**Reading a zone pass backwards: titanium in aluminium**

An aluminium bar of length L = 300 mm carries titanium at uniform concentration C₀. One molten zone of length l travels along it, starting at x = 0. Two quantities are unknown: l and the distribution coefficient k = Cs/CL, the ratio of concentrations in the freezing solid and in the liquid.

These readings were made for the exercise, with independent standard errors:

- before the pass: C₀ = 10.2 ± 0.1 ppm
- after it, at x = 0: C₁ = 81.5 ± 0.8 ppm
- after it, at x = d = 4 mm: C₂ = 34.8 ± 0.4 ppm

Take d and L as free of error.

**Step 1. The forward model**

Premises: the liquid is fully mixed, nothing diffuses in the solid, k, l and the cross-section are constant, and solid and liquid have equal density.

*Pause: when the zone advances by dx, what enters and what leaves?*

Per unit area, C₀dx enters and kCL dx leaves. Hence l dCL = (C₀ − kCL)dx, or, with Cs = kCL,

dCs/dx = (k/l)(C₀ − Cs).

The first liquid has CL = C₀, so Cs(0) = kC₀ and

Cs/C₀ = 1 − (1 − k) exp(−kx/l), for 0 ≤ x ≤ L − l.

**Step 2. Invert**

*Pause: which reading gives k without l?*

The one at x = 0:

k = C₁/C₀ = 7.99.

So k > 1: the solid takes up titanium preferentially. Next, C₁ − C₀ = (k − 1)C₀ and C₂ − C₀ = (k − 1)C₀ exp(−kd/l). Dividing removes the prefactor:

q = ln[(C₁ − C₀)/(C₂ − C₀)] = kd/l, so l = kd/q = 30.0 mm.

**Step 3. Carry the errors**

To first order, independent errors add in squares. For k,

(σk/k)² = (σ₁/C₁)² + (σ₀/C₀)², giving σk = 0.11.

*Pause: C₁ enters l twice, through k and through q. Do the two effects add or oppose?*

Differentiate ln l = ln C₁ − ln C₀ + ln d − ln q:

- g₁ = ∂ln l/∂C₁ = 1/C₁ − 1/[q(C₁ − C₀)]
- g₂ = ∂ln l/∂C₂ = 1/[q(C₂ − C₀)]
- g₀ = ∂ln l/∂C₀ = −1/C₀ − [1/(C₂ − C₀) − 1/(C₁ − C₀)]/q

They oppose. Then

σl = l √[(g₀σ₀)² + (g₁σ₁)² + (g₂σ₂)²] = 0.6 mm.

The C₂ term is the largest, and the C₁ term is less than a tenth of it. To sharpen l, improve C₂ first.

**Step 4. Forecast endless passes**

Suppose further passes with the same k and l no longer change the profile C(x). The zone with its rear at x then holds the solute of the stretch from x to x + l, so

C(x) = (k/l) ∫ C(x′)dx′, from x to x + l.

*Pause: try C = A exp(Bx). What sign must B have?*

Insertion gives k = Bl/[exp(Bl) − 1]. Since exp(y) > 1 + y for y ≠ 0, k > 1 requires B < 0: titanium gathers at the starting end. Solving with the inferred k and l gives B = −0.266 mm⁻¹.

To fix A, let the exponential stand for the whole bar, the last zone included. Conservation of solute, ∫C dx = C₀L from 0 to L, yields

A = C₀BL/[exp(BL) − 1] = 814 ppm.

In this model the starting face ends 9.99 times as rich in titanium as after one pass.

Step 4 is illustrated by the forecast profile near the starting end, plotted with the one-pass profile of Step 1 for C₀ = 10.2 ppm, k = 7.99 and l = 30.0 mm. On the logarithmic scale the forecast is a straight line that starts higher and drops far below C₀, while the one-pass profile levels off at C₀.

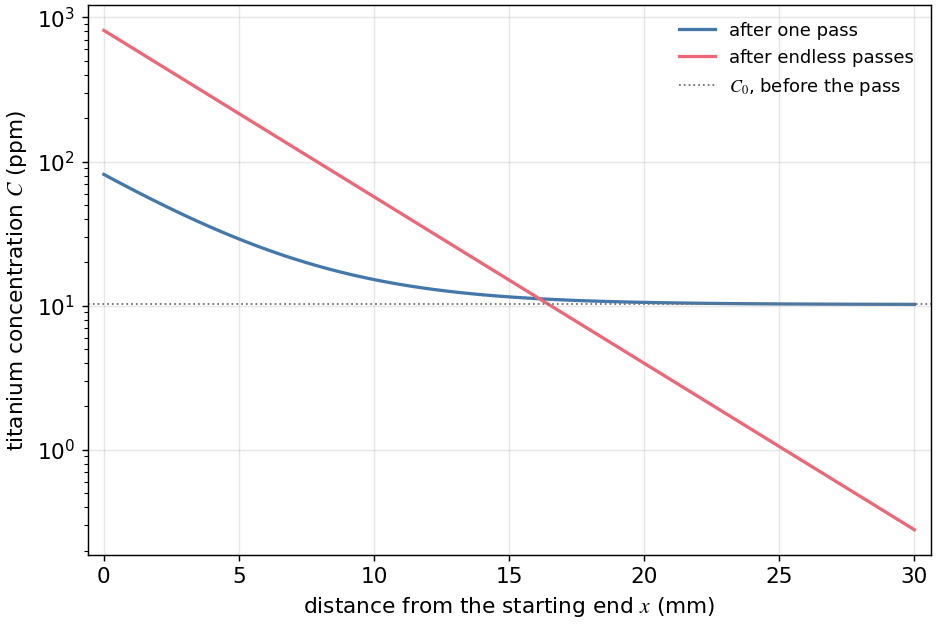

